# Atomic origin of the Rashba coefficient

## Premises and conventions

I take $z$ along the outward surface normal, $\mathbf k=(k_x,k_y)$ in the surface plane, and $V$ as the potential energy of the electron. The Pauli matrices $\sigma_i$ act on spin. Spin–orbit coupling is the Pauli term

$$H_{\rm so}=\frac{\hbar}{4m^2c^2}\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p).$$

I define the Rashba coefficients of a spin doublet by

$$H_R=\alpha_x k_x\sigma_y-\alpha_y k_y\sigma_x .$$

The isotropic case has $\alpha_x=\alpha_y=\alpha$.

## First order: a potential that depends on $z$ alone

Let $V=V(z)$ be smooth, and let the state be $\varphi(z)e^{i\mathbf k\cdot\mathbf r}$ with $\varphi$ bound and normalised. Then $\nabla V=V'(z)\hat{\mathbf z}$ and $\hat{\mathbf z}\times\mathbf p=(-p_y,p_x,0)$. With $p_{x,y}\to\hbar k_{x,y}$, first-order perturbation theory within the spin doublet gives

$$\alpha^{(1)}=\frac{\hbar^2}{4m^2c^2}\left\langle\frac{dV}{dz}\right\rangle .$$

This mean is zero. With $H_0=p^2/2m+V(z)$ I have $[p_z,H_0]=-i\hbar V'(z)$. The expectation value of a commutator with $H_0$ vanishes in a bound eigenstate of $H_0$, so

$$\langle V'\rangle=\frac{i}{\hbar}\langle[p_z,H_0]\rangle=0,\qquad \alpha^{(1)}=0 .$$

This is Ehrenfest's theorem: the mean force on a stationary bound electron is zero.

I can also bound the prefactor without using the cancellation. If $|V'|\le F$ everywhere, then $|\alpha^{(1)}|\le\hbar^2F/4m^2c^2$. For an assumed work-function-like slope $F=$ 5 eV/Å the bound is 1.86 × 10⁻⁵ eV Å.

A nonzero coefficient therefore needs a premise beyond $V(z)$. I now let the potential have atomic structure.

## The atomic layer

**Orbitals.** Each site carries $p_x,p_y,p_z$ with a common radial function, and orbitals on different sites are orthonormal. Near a nucleus I take $V=V(r)$. Then $\nabla V\times\mathbf p=(V'(r)/r)\,\mathbf L$, and with $\mathbf l=\mathbf L/\hbar$ the on-site coupling is

$$H_{\rm so}=\frac{\lambda}{2}\,\mathbf l\cdot\boldsymbol\sigma,\qquad \lambda=\frac{\hbar^2}{2m^2c^2}\left\langle\frac1r\frac{dV}{dr}\right\rangle .$$

I keep this on-site part of the spin–orbit coupling. The radial slope of the atomic potential now enters through $\lambda$.

**Lattice.** I take a single body-centred cubic (110) layer with cubic lattice constant $a$, $x$ along [001] and $y$ along $[1\bar10]$. Each site has four nearest neighbours at

$$\mathbf R=\left(\pm\frac a2,\ \pm\frac{a}{\sqrt2}\right),\qquad |\mathbf R|=\frac{\sqrt3}{2}a ,$$

with independent signs. The $xz$ and $yz$ planes are mirror planes. They allow $E_x\neq E_y$ for the in-plane orbitals at $\mathbf k=0$.

**Inversion-breaking hopping.** Reflection $z\to-z$ reverses $p_z$ and leaves $p_x,p_y$ unchanged. If it were a symmetry, every $p_z$–$p_{x,y}$ hopping would equal its own negative and vanish. At a surface it is not a symmetry, so I allow

$$\langle p_i,\mathbf 0|H|p_z,\mathbf R\rangle=\gamma\,\frac{R_i}{|\mathbf R|},\qquad i=x,y .$$

This form assumes that each bond has a mirror plane containing the bond and the normal. The in-plane orbital perpendicular to the bond is odd under that mirror and does not couple to $p_z$. A half-turn about $z$ fixes the sign change under $\mathbf R\to-\mathbf R$.

## Hopping in Bloch form

With $|\mu,\mathbf k\rangle=N^{-1/2}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}|\mu,\mathbf R\rangle$, the matrix element is

$$\langle p_i,\mathbf k|H|p_z,\mathbf k\rangle=\gamma\sum_{\mathbf R}\frac{R_i}{|\mathbf R|}e^{i\mathbf k\cdot\mathbf R}\equiv i v_i(\mathbf k).$$

The direction cosines have magnitudes $1/\sqrt3$ along $x$ and $\sqrt{2/3}$ along $y$. Summing over the four neighbours gives

$$v_x=\frac{4\gamma}{\sqrt3}\sin\frac{k_xa}{2}\cos\frac{k_ya}{\sqrt2},\qquad
v_y=4\sqrt{\frac23}\,\gamma\cos\frac{k_xa}{2}\sin\frac{k_ya}{\sqrt2}.$$

To first order in $\mathbf k$,

$$v_x=\frac{2}{\sqrt3}\gamma a\,k_x,\qquad v_y=\frac{4}{\sqrt3}\gamma a\,k_y .$$

## Spin–orbit matrix elements

From $L_y=-i\hbar(z\partial_x-x\partial_z)$ and $L_x=-i\hbar(y\partial_z-z\partial_y)$, acting on $z$ times a radial function, I get

$$l_y|p_z\rangle=i|p_x\rangle,\qquad l_x|p_z\rangle=-i|p_y\rangle,\qquad l_z|p_z\rangle=0 .$$

The total couplings from the $p_z$ doublet to the in-plane doublets are therefore the spin matrices

$$W_x=i v_x+\frac{i\lambda}{2}\sigma_y,\qquad W_y=i v_y-\frac{i\lambda}{2}\sigma_x .$$

## Eliminating the in-plane orbitals

I write the Schrödinger equation in blocks, with $c_z$ the $p_z$ spinor and $c_P$ the in-plane components. The lower block gives $c_P=(E-H_{PP})^{-1}Wc_z$. Inserting this in the upper block gives

$$\left[H_{zz}+W^\dagger(E-H_{PP})^{-1}W\right]c_z=E\,c_z .$$

Let $\Delta_i=E_z-E_i$ be the band separations at $\mathbf k=0$, with $|v_i|$ and $\lambda$ small compared with $|\Delta_i|$. To second order in $v_i$ and $\lambda$ I may set $E\to E_z$ and $H_{PP}\to{\rm diag}(E_x,E_y)$ in the denominator. The diagonal band energies are even in $\mathbf k$, so their dispersion does not change the terms linear in $\mathbf k$. Hence

$$H_{\rm eff}=E_z+\frac{W_x^\dagger W_x}{\Delta_x}+\frac{W_y^\dagger W_y}{\Delta_y}.$$

Multiplying out, with $\sigma_i^2=1$,

$$W_x^\dagger W_x=v_x^2+\frac{\lambda^2}{4}+\lambda v_x\sigma_y,\qquad
W_y^\dagger W_y=v_y^2+\frac{\lambda^2}{4}-\lambda v_y\sigma_x .$$

The spin-dependent part has the Rashba form. Inserting the linear $v_i$, I read off

$$\boxed{\alpha_x=\frac{2}{\sqrt3}\,\frac{\lambda\gamma a}{\Delta_x},\qquad
\alpha_y=\frac{4}{\sqrt3}\,\frac{\lambda\gamma a}{\Delta_y}}$$

Each coefficient is proportional to $\lambda\gamma a$ divided by a band separation. It vanishes if either the atomic coupling $\lambda$ or the inversion-breaking hopping $\gamma$ vanishes. Its sign follows from $\lambda\gamma/\Delta_i$. The eigenvalues of $H_R$ are split by

$$\delta E=2\sqrt{\alpha_x^2k_x^2+\alpha_y^2k_y^2}.$$

## Illustration: a model of W(110), clean and hydrogen covered

I use the $p$-orbital layer as a model of the two surfaces. I assume $a=$ 3.2 Å and $\lambda=$ 0.4 eV for both. I also assume that hydrogen preserves the lattice and its mirror planes, and that it enters through changed values of $\gamma$ and $\Delta_i$:

| Assumed parameter | Clean | Hydrogen covered |
|---|---:|---:|
| $\gamma$ (eV) | 0.1 | 0.2 |
| $\Delta_x$ (eV) | 4 | 3 |
| $\Delta_y$ (eV) | 5 | 4 |

I evaluate the splitting at $k=$ 0.05 Å$^{-1}$ along each axis. As a check I also diagonalise the full six-band matrix, with the lattice form of $v_i$, all three components of $\mathbf l\cdot\boldsymbol\sigma$, and the diagonal energies held at their $\mathbf k=0$ values.

| Model result | Clean | Hydrogen covered |
|---|---:|---:|
| $\alpha_x$ (eV Å) | 0.0370 | 0.0985 |
| $\alpha_y$ (eV Å) | 0.0591 | 0.148 |
| $2\alpha_xk$ (meV) | 3.70 | 9.85 |
| Six-band splitting along $x$ (meV) | 3.52 | 9.26 |
| $2\alpha_yk$ (meV) | 5.91 | 14.8 |
| Six-band splitting along $y$ (meV) | 5.58 | 13.6 |

All four six-band splittings lie below the second-order values, by less than a tenth. Between the clean and covered models $\alpha_x$ grows by a factor of 2.67 and $\alpha_y$ by 2.50, through the larger assumed $\gamma$ and the smaller assumed separations. The first-order bound found above is less than a thousandth of the smallest coefficient in the table.

The plot below shows the splitting along $y$ against $k_y$ at $k_x=0$ for both models, with $a=$ 3.2 Å, $\lambda=$ 0.4 eV and the tabulated $\gamma$ and $\Delta_i$ held fixed. The six-band curves start out close to the straight lines $2\alpha_yk_y$ and fall progressively below them as $k_y$ grows. The hydrogen-covered model keeps the larger splitting throughout the range.

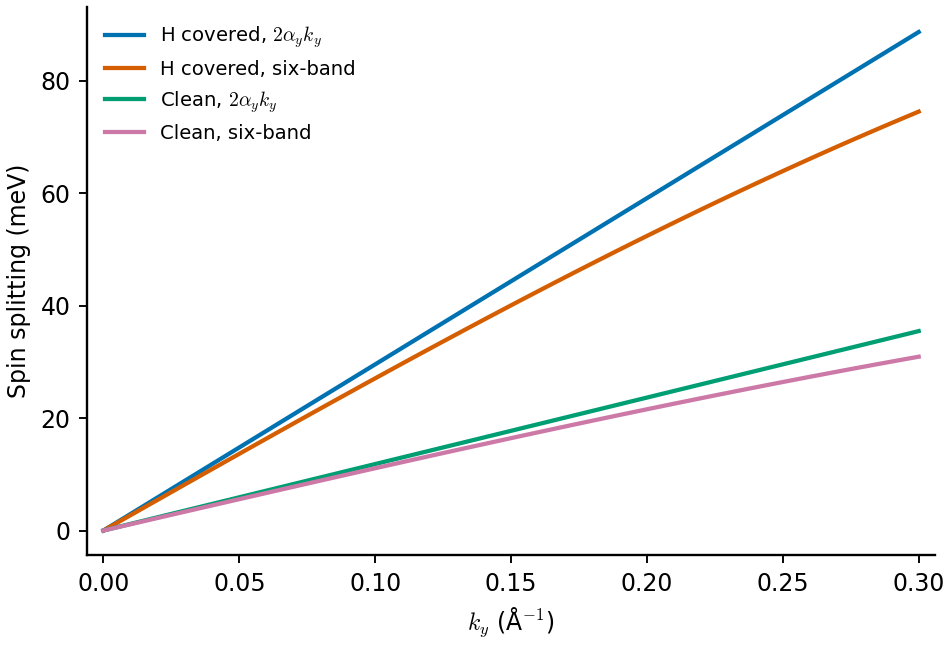

